\section*{Site density and adsorption constant from the surface energy}

\subsection*{Model}

A model Pd(111) contact film is in equilibrium with ideal H$_2$ gas at temperature $T$ and pressure $p$. Hydrogen is held on the surface alone, as atoms on $N_s$ equivalent, non-interacting sites per area, each empty or singly occupied. The area and the clean surface are fixed. With $f$ the free energy of an atom on a given site and $\mu_{\mathrm H}=\tfrac12\mu_{\mathrm H_2}$, the grand partition function of a site is $1+z$, where
\begin{equation}
z=e^{(\mu_{\mathrm H}-f)/kT}=\sqrt{Kp},\qquad
K=\frac{1}{p^\circ}\,e^{(\mu^\circ_{\mathrm H_2}-2f)/kT}.
\end{equation}
Here $\mu^\circ_{\mathrm H_2}$ is the chemical potential of the gas at the standard pressure $p^\circ$. The coverage is $\theta=z\,d\ln(1+z)/dz=z/(1+z)$.

With the dividing surface placed for zero excess of metal, the Gibbs adsorption equation at constant $T$ is $d\gamma=-N_s\theta\,d\mu_{\mathrm H}$. Since $d\mu_{\mathrm H}=kT\,dz/z$, integration from the clean surface, $z=0$, gives
\begin{equation}
\Delta(p)\equiv\gamma_0-\gamma(p)=N_skT\ln\!\left(1+\sqrt{Kp}\right),\qquad
\frac{d\gamma}{d\ln p}=-\tfrac12N_skT\,\theta .
\end{equation}
As $\theta\to1$, the fall of $\gamma$ per unit of $\ln p$ tends to $\tfrac12N_skT$.

\subsection*{Problem}

The following readings at 400 K are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cc}
$p$ (Pa) & $\Delta$ (J\,m$^{-2}$)\\ \hline
0.01 & 0.015\\
100 & 0.252
\end{tabular}
\end{center}

Each $\Delta$ has an independent standard uncertainty of 0.001 J\,m$^{-2}$; $T$ and $p$ are taken as exact. Find $N_s$, $K$ and their uncertainties.

\subsection*{Solution}

Let $s_i=\sqrt{Kp_i}$ and $r=\sqrt{p_2/p_1}$, so that $s_2=rs_1$. Division of the two readings removes $N_s$:
\begin{equation}
\frac{\Delta_2}{\Delta_1}=\frac{\ln(1+rs_1)}{\ln(1+s_1)} .
\end{equation}
To show that the root is unique, define
\begin{equation}
g(s)=\frac{d\ln\ln(1+s)}{d\ln s}=\frac{s}{(1+s)\ln(1+s)},\qquad
g'(s)=\frac{\ln(1+s)-s}{(1+s)^2\ln^2(1+s)}<0 .
\end{equation}
The logarithm of the right-hand ratio has the slope $g(rs_1)-g(s_1)<0$ in $\ln s_1$. The ratio therefore falls steadily from $r$ to 1, and a measured ratio between these limits fixes one $s_1$.

Here $r=$ 100 and $\Delta_2/\Delta_1=$ 16.8, which give $s_1=$ 0.198. Then $K=s_1^2/p_1=$ 3.92 Pa$^{-1}$, and $N_s=\Delta_1/[kT\ln(1+s_1)]=$ 1.50 × 10¹⁹ m$^{-2}$.

\subsection*{Errors}

Write $g_i=g(s_i)$. Because $\delta\ln s_i=\tfrac12\delta\ln K$, to first order
\begin{equation}
\delta\ln\Delta_i=\delta\ln N_s+\tfrac12g_i\,\delta\ln K .
\end{equation}
Solving the two equations gives
\begin{equation}
\delta\ln K=\frac{2(\delta\ln\Delta_1-\delta\ln\Delta_2)}{g_1-g_2},\qquad
\delta\ln N_s=\frac{g_1\,\delta\ln\Delta_2-g_2\,\delta\ln\Delta_1}{g_1-g_2}.
\end{equation}
For independent relative uncertainties $u_i=\sigma/\Delta_i$, where $\sigma$ is the standard uncertainty of each reading,
\begin{equation}
u(\ln K)=\frac{2\sqrt{u_1^2+u_2^2}}{g_1-g_2},\qquad
u(\ln N_s)=\frac{\sqrt{g_2^2u_1^2+g_1^2u_2^2}}{g_1-g_2}.
\end{equation}
With $g_1=$ 0.915 and $g_2=$ 0.314, the relative standard uncertainties are 22\,\% for $K$ and 3.5\,\% for $N_s$. The low-pressure reading contributes the larger part of both variances, since $u_1>u_2$ and $g_2u_1>g_1u_2$.

The curve from $\Delta_1$ falls more steeply than the one from $\Delta_2$, and the two cross at the fitted $K$; each shows the site density $N_s=\Delta_i/[kT\ln(1+\sqrt{Kp_i})]$ that one reading requires for a given $K$, at 400 K. Raising $\Delta_1$ by $\sigma$ with $\Delta_2$ held fixed moves the crossing to larger $K$ and smaller $N_s$, and lowering it does the reverse.

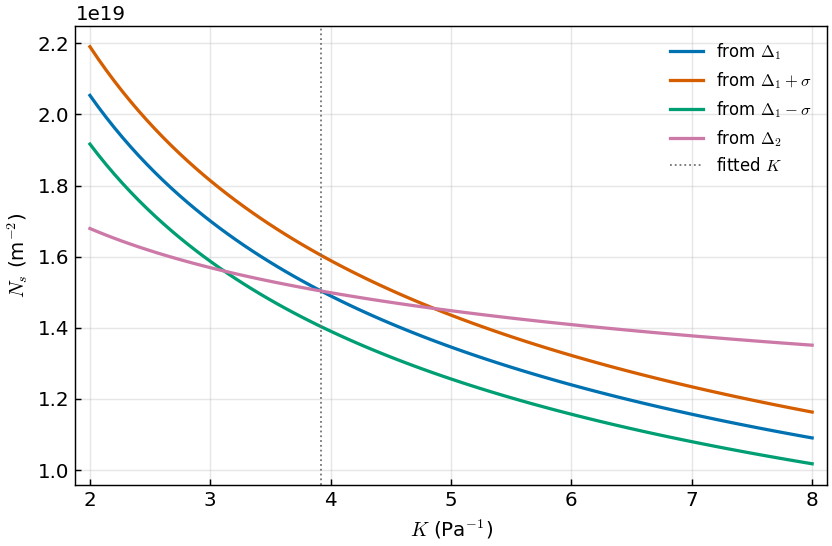

The inferred high-coverage fall, $\tfrac12N_skT$, is 0.0415 J\,m$^{-2}$ per unit of $\ln p$, with the same relative uncertainty as $N_s$. At 100 Pa the coverage is 0.952, and the local fall is this fraction of the limit.